# Vertical gradient, vertical Hessian and adiabatic Hessian models: limits and scaling of the cubic error

## Premises

An electronic transition connects two nondegenerate Born–Oppenheimer surfaces. The transition dipole is independent of the nuclear coordinates (Condon approximation). The line shape is the Franck–Condon distribution of transition energies, normalised to unit area, with no frequency prefactor.

The coordinates $q$ are mass-weighted vibrational displacements from the ground-state minimum. The ground surface is harmonic, $V_g=\tfrac12 q^T\Omega^2q$, where $\Omega$ is the diagonal matrix of the frequencies $\Omega_k$. The initial vibrational state is thermal at temperature $T$.

At the vertical point $q=0$ the excited surface $V_e$ has value $E_v$, gradient $g$ and Hessian $H$. Its minimum lies at $q=-d$, with value $E_a$ and Hessian $H_a$. Both Hessians are positive definite. The reorganisation energy is $\lambda=E_v-E_a$.

Each model replaces $V_e$ by a paraboloid, whose minimum at $q=-\Delta$ defines the shift $\Delta$.

| Model | Surface |
|---|---|
| Vertical gradient (VG) | $E_v+g^Tq+\tfrac12q^T\Omega^2q$ |
| Vertical Hessian (VH) | $E_v+g^Tq+\tfrac12q^THq$ |
| Adiabatic Hessian (AH) | $E_a+\tfrac12(q+d)^TH_a(q+d)$ |

An error is the model's value minus the value for $V_e$. By construction VG and VH have the right vertical energy, and AH has the right minimum energy. The symbols $\delta_{VG}$ and $\delta_{VH}$ denote errors of the minimum energy, and $\delta_{AH}$ denotes the error of the vertical energy.

## Results

**1. Harmonic parameters.** VG gives the Huang–Rhys factors

$$S_k=\frac{g_k^2}{2\hbar\Omega_k^3}.$$

VH gives

$$\Delta_{VH}=H^{-1}g,\qquad \lambda_{VH}=\tfrac12g^TH^{-1}g .$$

If $V_e$ is quadratic, VH and AH are the same surface. If in addition $H=\Omega^2$, all three models coincide.

**2. Cubic error.** Take one mode, with $x=q+d$, the axis oriented so that $d>0$, and

$$V_e=E_a+\tfrac12w^2x^2+\tfrac16fx^3 .$$

VH has the curvature $H=w^2+fd$, and

$$\Delta_{VH}=d-\frac{fd^2}{2w^2}+O(f^2),\qquad \delta_{VH}=+\frac{fd^3}{6}+O(f^2),\qquad \delta_{AH}=-\frac{fd^3}{6}.$$

**3. Spectral errors.** Four dimensionless groups govern the one-mode problem:

$$\varepsilon=\frac{fd}{w^2},\qquad \rho=1+\eta=\frac{w^2}{\Omega^2},\qquad S=\frac{wd^2}{2\hbar},\qquad \theta=\frac{\hbar\Omega}{k_BT}.$$

A positive vertical Hessian requires $\varepsilon>-1$. Write $c=\coth(\theta/2)$, and let $Z$ be the weight of the 0–0 line at $T=0$. To first order in $\varepsilon$ and $\eta$, at fixed $S$ and $\theta$, the errors are as follows, with energies in units of $\hbar w$.

| Error of | VG | VH | AH |
|---|---|---|---|
| Vertical energy | $0$ | $0$ | $-\varepsilon S/3$ |
| Minimum energy | $-S(\eta+2\varepsilon/3)$ | $\varepsilon S/3$ | $0$ |
| 0–0 energy | $-S(\eta+2\varepsilon/3)-\eta/4$ | $\varepsilon(S/3+1/4)$ | $0$ |
| Centroid | $-(\varepsilon+\eta)c/4$ | $0$ | $-\varepsilon(S/3+c/4)$ |
| Variance (relative) | $-\varepsilon c/(4S)$ | $-\varepsilon c/(4S)$ | $-\varepsilon[1+c/(4S)]$ |
| $\ln Z$ | $\varepsilon(1/4-35S/36)-7\eta S/4$ | $\varepsilon(1/4+7S/9)$ | $\varepsilon(1/4+S/36)$ |

The cubic surface is unbounded below, beyond a barrier of height $2w^6/(3f^2)$. Its 0–0 energy and $Z$ are therefore defined by their perturbation series in $f$ about the well. The centroid and variance are averages over the ground-surface ensemble and need no expansion.

**4. Crossovers.** Call $fd^3/6$ the static term, and let $\kappa=f\sqrt{\hbar/w^5}$ be the anharmonicity measured over one oscillator length.

| Comparison | Crossover |
|---|---|
| Cubic and quadratic parts of $\lambda$ | $\varepsilon=3$ |
| Static term and all higher terms of $\delta_{VH}$ | $\varepsilon=-4/7$ |
| Curvature and cubic terms of $\delta_{VG}$, at first order | $\lvert\eta\rvert=2\lvert\varepsilon\rvert/3$ |
| Zero-point and static terms of the VH 0–0 error, at first order | $S=3/4$ |
| Static term and one quantum $\hbar w$ | $S=[9/(2\kappa^2)]^{1/3}$ |
| Fluctuation and static terms of the AH centroid error | $c=4S/(3\sqrt\rho)$ |

## Dimensional analysis

Let $Q$ be the dimension of a mass-weighted length and $\tau$ that of time. The offset $d$ has dimension $Q$, and the frequencies $w$ and $\Omega$ have $\tau^{-1}$. The coefficient $f$ has $Q^{-1}\tau^{-2}$, $\hbar$ has $Q^2\tau^{-1}$, and $k_BT$ has $Q^2\tau^{-2}$. Six quantities with two independent dimensions give four groups, by Buckingham's theorem.

Errors of the surfaces contain neither $\hbar$ nor $T$. Each is therefore the energy

$$\lambda_0=\tfrac12w^2d^2=S\hbar w$$

times a function of $\varepsilon$ and $\rho$. The VH and AH surfaces do not contain $\Omega$, so their errors depend on $\varepsilon$ and not on $\rho$.

The group $\kappa$ does not contain the offset, and

$$\varepsilon=\kappa\sqrt{2S}.$$

A series of transitions with the same well and growing offset thus has fixed $\kappa$ and $\varepsilon\propto S^{1/2}$.

For a mode of effective mass $M$, geometric offset $D$ and cubic force constant $\varphi$, mass weighting gives $d=\sqrt M\,D$ and $f=\varphi/M^{3/2}$. With the force constant $k=Mw^2$,

$$\varepsilon=\frac{\varphi D}{k},\qquad \lambda_0=\tfrac12kD^2 .$$

Changing the mass on fixed surfaces leaves $\varepsilon$, $\rho$ and the errors of the surfaces unchanged, while $S\propto M^{1/2}$ and $\kappa\propto M^{-1/4}$.

## Proof of the surface formulas

For a positive definite symmetric matrix $B$, completing the square gives

$$g^Tq+\tfrac12q^TBq=\tfrac12(q+\Delta)^TB(q+\Delta)-\tfrac12g^TB^{-1}g,\qquad \Delta=B^{-1}g .$$

The choice $B=H$ gives the VH formulas. The choice $B=\Omega^2$ gives $\Delta_k=g_k/\Omega_k^2$. The initial vibrational ground state is then a coherent state of each displaced oscillator, with mean quantum number $S_k=\Omega_k\Delta_k^2/(2\hbar)=g_k^2/(2\hbar\Omega_k^3)$.

Now let $V_e$ have a symmetric tensor of constant third derivatives $F_{ijk}$, in any number of modes, and define $t_i=\sum_{jk}F_{ijk}d_jd_k$. At the vertical point,

$$g=H_ad+\tfrac12t,\qquad Hd=H_ad+t,\qquad \lambda=\tfrac12d^TH_ad+\tfrac16d^Tt .$$

The first two relations give $g=Hd-\tfrac12t$. Substitution into the VH formulas yields

$$\Delta_{VH}=d-\tfrac12H^{-1}t,\qquad \lambda_{VH}=\tfrac12d^TH_ad+\tfrac18t^TH^{-1}t .$$

AH has $\lambda_{AH}=\tfrac12d^TH_ad$. Since $\delta_{VH}=\lambda-\lambda_{VH}$ and $\delta_{AH}=\lambda_{AH}-\lambda$,

$$\delta_{VH}=\tfrac16d^Tt-\tfrac18t^TH^{-1}t,\qquad \delta_{AH}=-\tfrac16d^Tt .$$

For $F=0$ one has $H=H_a$ and $t=0$, so VH and AH have the same curvature, minimum position and minimum energy. VG differs from VH by $\tfrac12q^T(\Omega^2-H)q$, which completes Result 1. For one mode $t=fd^2$ and $H=w^2+fd$, which gives Result 2.

The difference $\lambda_{VH}-\lambda_{AH}$ is nonnegative and of second order in $F$. The two reorganisation energies therefore agree to first order while sharing the same error $-d^Tt/6$. At first order the disagreement between the models appears in their vertical and minimum energies.

## Regimes of the cubic parameter

For one mode $g=w^2d(1+\varepsilon/2)$, $H=w^2(1+\varepsilon)$ and $\lambda=\lambda_0(1+\varepsilon/3)$. Hence

$$\frac{\Delta_{VH}}{d}=1-\frac{\varepsilon}{2(1+\varepsilon)},\qquad \frac{\delta_{VH}}{\lambda_0}=\frac{\varepsilon(4+\varepsilon)}{12(1+\varepsilon)},\qquad \frac{\delta_{AH}}{\lambda_0}=-\frac{\varepsilon}{3}.$$

**Small $\lvert\varepsilon\rvert$.** Expansion of the denominators gives

$$\frac{\Delta_{VH}}{d}=1-\frac\varepsilon2+\frac{\varepsilon^2}{2}+O(\varepsilon^3),\qquad \frac{\delta_{VH}}{\lambda_0}=\frac\varepsilon3-\frac{\varepsilon^2}{4}+O(\varepsilon^3).$$

The ratio of the two errors, without expansion, is

$$\left\lvert\frac{\delta_{VH}}{\delta_{AH}}\right\rvert=\frac{4+\varepsilon}{4(1+\varepsilon)} .$$

VH has the smaller error when the vertical point lies on the stiff side of the well ($\varepsilon>0$). AH has the smaller error on the soft side ($\varepsilon<0$). The ratio reaches 2 at $\varepsilon=-4/7$, where the higher terms of $\delta_{VH}$ together equal the static term.

**Approach to the inflection point.** With $u=1+\varepsilon\to0^+$,

$$\lambda_{VH}=\lambda_0\left(\frac1{4u}+\frac12+\frac u4\right),\qquad \Delta_{VH}=\frac d2\left(\frac1u+1\right).$$

Both diverge as $1/u$, and the VH frequency $w\sqrt u$ tends to zero. The true reorganisation energy tends to $2\lambda_0/3$, and the AH error to $\lambda_0/3$.

**Large positive $\varepsilon$.** The cubic part of $\lambda$ exceeds the quadratic part beyond $\varepsilon=3$. The models give

$$\frac{\lambda_{VH}}{\lambda}=\frac34\left[1+\frac1{(1+\varepsilon)(3+\varepsilon)}\right]=\frac34+\frac{3}{4\varepsilon^2}+O(\varepsilon^{-3}),$$

$$\frac{\lambda_{AH}}{\lambda}=\frac{3}{3+\varepsilon}=\frac3\varepsilon-\frac9{\varepsilon^2}+O(\varepsilon^{-3}).$$

In this limit VH recovers three quarters of the reorganisation energy and half of the shift. The fraction of $\lambda$ recovered by AH tends to zero.

## Regimes of the curvature ratio

VG divides the gradient by the ground-state curvature, so

$$\Delta_{VG}=\rho d\left(1+\frac\varepsilon2\right),\qquad \lambda_{VG}=\rho\lambda_0\left(1+\frac\varepsilon2\right)^2 .$$

Subtracting $\lambda_{VG}$ from $\lambda$ gives

$$\delta_{VG}=-\lambda_0\left[\eta+\frac{2\varepsilon}{3}+\eta\varepsilon+\frac{(1+\eta)\varepsilon^2}{4}\right].$$

**Nearly equal curvatures.** The two first-order terms have equal size at $\lvert\eta\rvert=2\lvert\varepsilon\rvert/3$. For $\eta=0$ the leading error is $-fd^3/3$, twice the VH error in size and opposite in sign. The energy error vanishes at $\rho=(1+\varepsilon/3)/(1+\varepsilon/2)^2$. The shift there is $d(1+\varepsilon/3)/(1+\varepsilon/2)$, which differs from $d$ whenever $f\ne0$.

The unexpanded errors $\delta_{VG}$ (at $\eta=0$), $\delta_{VH}$ and $\delta_{AH}$ are compared with the static term, all in units of $\lambda_0$ and as functions of $\varepsilon$. The AH error is exactly the negative of the static term, and the VG error passes through zero with twice the slope of AH. The VH error follows the static term at small $\lvert\varepsilon\rvert$ and falls short of it on the stiff side, while on the soft side it reaches twice that term at $\varepsilon=-4/7$ and grows rapidly in size towards the inflection point.

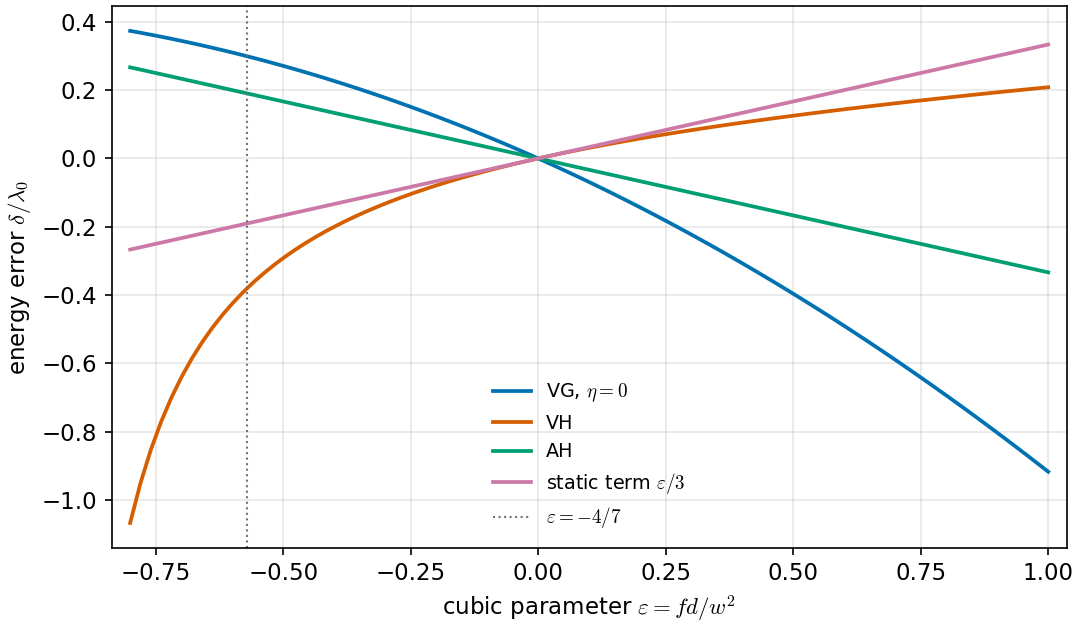

**Very different curvatures.** For $f=0$, VG multiplies the shift and the reorganisation energy by $\rho$, and its Huang–Rhys factor is $\rho^{3/2}S$. As $\rho\to0$ it loses the whole relaxation, and $\delta_{VG}=\lambda_0(1-\rho)$ tends to $\lambda_0$. As $\rho\to\infty$ the ratio $\delta_{VG}/\lambda_0$ falls without bound. VH and AH reproduce this quadratic surface at every $\rho$.

## The 0–0 line and the regimes of the offset

### Energy

In the coordinate $y=x\sqrt{w/\hbar}$ the excited potential is $E_a+\hbar w(y^2/2+\kappa y^3/6)$. Substitution into the Schrödinger equation verifies that, through first order, its lowest state is

$$\psi\propto e^{-y^2/2}\left[1-\frac\kappa6\left(\frac{y^3}{3}+y\right)\right].$$

The first-order energy vanishes by parity. The unperturbed moments are $\langle y^4\rangle=3/4$ and $\langle y^6\rangle=15/8$, so the second-order energy is

$$-\frac{\kappa^2}{36}\left\langle\frac{y^6}{3}+y^4\right\rangle\hbar w=-\frac{11\kappa^2}{288}\hbar w .$$

The AH value $E_{00}^{AH}=E_a+\hbar(w-\Omega)/2$ is thus right through first order in $f$. The vertical models differ from it through their minima and their zero-point energies:

$$E_{00}^{VG}-E_{00}^{AH}=\delta_{VG}+\tfrac12\hbar(\Omega-w),$$

$$E_{00}^{VH}-E_{00}^{AH}=\delta_{VH}+\tfrac12\hbar w\left(\sqrt{1+\varepsilon}-1\right).$$

With $\Omega/w=1-\eta/2+O(\eta^2)$, the first line gives the VG entry of Result 3. The second line expands to

$$\hbar w\left[\varepsilon\left(\frac S3+\frac14\right)-\varepsilon^2\left(\frac S4+\frac1{16}\right)+O(\varepsilon^3)\right].$$

At fixed $\kappa$ its first-order term is $\kappa\sqrt{2S}\,(S/3+1/4)\,\hbar w$. Let $\lvert\varepsilon\rvert\ll1$, that is $S\ll1/(2\kappa^2)$. For $S\ll3/4$ the zero-point part then dominates the first-order term, which scales as $S^{1/2}$. For $3/4\ll S\ll1/(2\kappa^2)$ the static part dominates, and the first-order term scales as $S^{3/2}$.

The static part reaches one quantum when $\lvert\varepsilon\rvert S=3$, that is at

$$S_1=\left(\frac{9}{2\kappa^2}\right)^{1/3},\qquad \lvert\varepsilon\rvert=(6\kappa^2)^{1/3}.$$

The parameter $\lvert\varepsilon\rvert$ reaches one at $S_2=1/(2\kappa^2)$, and $S_1<S_2$ for $\kappa^2<1/6$. For $S_1\ll S\ll S_2$, VH misplaces the 0–0 line by many quanta although its relative error in $\lambda$ is small.

### Weight

The squared overlap of two Gaussian ground states with frequencies $\Omega$ and $\omega'$, separated by $\Delta$, is

$$Z=\frac{2\sqrt{\Omega\omega'}}{\Omega+\omega'}\exp\left[-\frac{\Omega\omega'\Delta^2}{\hbar(\Omega+\omega')}\right].$$

The frequency $\omega'$ is $\Omega$ for VG, $w\sqrt{1+\varepsilon}$ for VH and $w$ for AH. The prefactor departs from one at second order in the frequency difference. To first order, therefore,

$$-\ln Z_{VG}=S\left(1+\varepsilon+\tfrac32\eta\right),\quad -\ln Z_{VH}=S\left(1-\tfrac34\varepsilon-\tfrac14\eta\right),\quad -\ln Z_{AH}=S\left(1-\tfrac14\eta\right).$$

First-order corrections add, so the cubic correction to the true weight can be found at $\eta=0$. The product of the two unperturbed states is then a Gaussian of variance $1/2$ centred at $y_0/2$, where $y_0=\sqrt{2S}$. Over this Gaussian the mean of $y^3/3+y$ is $y_0^3/24+3y_0/4$. Inserting it into the overlap with $\psi$ and squaring gives

$$-\ln Z=S\left(1-\frac\eta4\right)+\varepsilon\left(\frac14+\frac S{36}\right).$$

Subtraction gives the last row of Result 3. For small $S$ the three models share the leading cubic error $\varepsilon/4$. For large $S$ their cubic errors grow as $\varepsilon S$, with the smallest coefficient for AH.

## Centroid, width and the regimes of temperature

Let $\lvert n\rangle$ be a vibrational state of the ground surface with energy $E_n$, and let $\mathcal H_e$ be the excited-state nuclear Hamiltonian. The line shape is the distribution of $\mathcal H_e-E_n$ in $\lvert n\rangle$, averaged with Boltzmann weights. Since $(\mathcal H_e-E_n)\lvert n\rangle=U\lvert n\rangle$ with $U=V_e-V_g$, its first two moments are $\langle U\rangle$ and $\langle U^2\rangle$. Here

$$U=E_v+gq+\tfrac12bq^2+\tfrac16fq^3,\qquad b=H-\Omega^2=w^2\left(1+\varepsilon-\frac1\rho\right).$$

The thermal distribution of $q$ is Gaussian with variance $s=\hbar c/(2\Omega)$. Using $\langle q^4\rangle=3s^2$ and $\langle q^6\rangle=15s^3$, the centroid and variance are

$$\langle U\rangle=E_v+\tfrac12bs,\qquad \sigma^2=\left(g+\tfrac12fs\right)^2s+\tfrac12b^2s^2+\tfrac16f^2s^3 .$$

Temperature enters through the ratio of the squared fluctuation to the squared offset,

$$r=\frac{s}{d^2}=\frac{\sqrt\rho\,c}{4S}.$$

VH keeps $E_v$, $g$ and $b$ and drops the term $fq^3/6$. VG drops $b$ as well. AH drops the cubic term and replaces $E_v$, $g$ and $b$ by $E_a+\lambda_0$, $w^2d$ and $w^2-\Omega^2$. The centroid errors are therefore

$$m_{VG}=-\lambda_0r\left(1+\varepsilon-\frac1\rho\right),\qquad m_{VH}=0,\qquad m_{AH}=-\lambda_0\varepsilon\left(\frac13+r\right).$$

At $T=0$ and to first order, the AH centroid error is the negative of the VH 0–0 error.

The variance in scaled form is

$$\frac{\sigma^2}{4\lambda_0^2r}=\left(1+\frac\varepsilon2+\frac{\varepsilon r}{2}\right)^2+\frac r2\left(1+\varepsilon-\frac1\rho\right)^2+\frac{\varepsilon^2r^2}{6}.$$

For the three models the right side becomes

$$\text{VG: }\left(1+\frac\varepsilon2\right)^2,\qquad \text{VH: }\left(1+\frac\varepsilon2\right)^2+\frac r2\left(1+\varepsilon-\frac1\rho\right)^2,\qquad \text{AH: }1+\frac r2\left(1-\frac1\rho\right)^2 .$$

To first order the true value is $1+\varepsilon+\varepsilon r$. VG and VH give $1+\varepsilon$, and AH gives 1. This completes Result 3.

**Large offset, $r\ll1$.** The first-order variance errors of the vertical models are smaller than that of AH by the factor $r/(1+r)$.

**Small offset.** At $\eta=0$ and fixed $\kappa$, the limit $S\to0$ gives

$$\frac{\sigma^2}{(\hbar w)^2}=\frac{5\kappa^2c^3}{96}+\kappa c^2\sqrt{\frac S8}+O(S).$$

All three model variances vanish in this limit.

**Low temperature.** For $\theta\gg1$, $c=1+2e^{-\theta}+O(e^{-2\theta})$. The errors of the centroid and variance approach their zero-temperature values exponentially.

**High temperature.** For $\theta\ll1$, $c=2/\theta+\theta/6+O(\theta^3)$. The fluctuation term of $m_{AH}$ becomes

$$-\lambda_0\varepsilon r=-\tfrac12\varepsilon\rho k_BT\left[1+\frac{\theta^2}{12}+O(\theta^4)\right],$$

whose leading part is independent of $\hbar$. The leading low- and high-temperature forms of $c$ meet at $\theta=2$.

**Crossover.** The fluctuation term of $m_{AH}$ is $3r$ times the static term. If $S<3\sqrt\rho/4$, it is the larger term at every temperature. If $S>3\sqrt\rho/4$, it becomes the larger term above

$$T_\times=\frac{\hbar\Omega}{2k_B\operatorname{artanh}\left[3\sqrt\rho/(4S)\right]}.$$

For large $S$ this tends to $k_BT_\times=2\lambda_0/(3\rho)$.

## Scaling with the number of modes

Let $N$ independent, identical modes share a fixed total $\Lambda=N\lambda_0$, so that each has $d=\sqrt{2\Lambda/N}/w$. Their centroid errors add:

$$m_{AH}=-\frac{f(2\Lambda)^{3/2}}{6w^3\sqrt N}-\frac{fs\sqrt{2\Lambda N}}{2w}.$$

Spreading the relaxation reduces $\varepsilon$ and the total static term as $N^{-1/2}$, and increases the total fluctuation term as $N^{1/2}$. With $N$ treated as continuous, $\lvert m_{AH}\rvert$ is least where the two terms are equal, at $r=1/3$ for each mode.

## Numbers for a rigid and a soft defect

Take two models of a point defect in a semiconductor, each with a transition coupled to one local mode. Both have an assumed effective mass of 30 amu and an assumed cubic force constant $\varphi$ of −5 eV/Å³. The vibrational quanta and offsets below are also assumed, so all results belong to the models. The temperature is 300 K.

| Parameter | Rigid | Soft |
|---|---|---|
| $\hbar\Omega$ (meV), assumed | 60 | 30 |
| $\hbar w$ (meV), assumed | 59 | 28 |
| $D$ (Å), assumed | 0.05 | 0.4 |
| $\varepsilon$ | −0.0100 | −0.355 |
| $\eta$ | −0.0331 | −0.129 |
| $S$ | 0.529 | 16.1 |
| $\kappa$ | −0.00973 | −0.0627 |
| $r$ | 0.566 | 0.0278 |
| $S_1$ | 36.2 | 10.5 |
| $\lambda$ (meV) | 31.1 | 397 |

The unexpanded formulas give the following energies, in meV.

| Quantity | Rigid | Soft |
|---|---|---|
| $\delta_{VG}$ | 1.23 | 132 |
| $\delta_{VH}$ | −0.105 | −75.4 |
| $\delta_{AH}$ | 0.104 | 53.3 |
| $E_{00}^{VG}-E_{00}^{AH}$ | 1.73 | 133 |
| $E_{00}^{VH}-E_{00}^{AH}$ | −0.253 | −78.2 |
| $m_{AH}$ | 0.281 | 57.8 |
| $\sigma$, cubic surface | 46.6 | 123 |
| $\sigma$, VG | 46.7 | 123 |
| $\sigma$, VH | 46.7 | 124 |
| $\sigma$, AH | 47.0 | 150 |

**Rigid defect.** The three 0–0 energies lie within one twentieth of $\hbar\Omega$ of one another. Each model width is within 1 percent of the width for the cubic surface. At $T=0$ the 0–0 weights $Z$ are 0.608 (VG), 0.584 (VH) and 0.586 (AH), which agree within 5 percent. Because $\lvert\eta\rvert>2\lvert\varepsilon\rvert/3$, the curvature mismatch is the larger source of the VG error. Because $S<3\sqrt\rho/4$, the fluctuation term is the larger part of the AH centroid error at every temperature.

**Soft defect.** Here $S_1<S<S_2$, and the VG and VH 0–0 energies differ by more than five ground-state quanta. The cubic term is the larger source of the VG error. Since $\varepsilon<0$, $\lvert\delta_{VH}\rvert$ exceeds $\lvert\delta_{AH}\rvert$. The crossover temperature $T_\times$ is 4000 K, so the static term is the larger part of the AH centroid error at 300 K. Both vertical models give the width within 1 percent, while AH overestimates it by more than one fifth.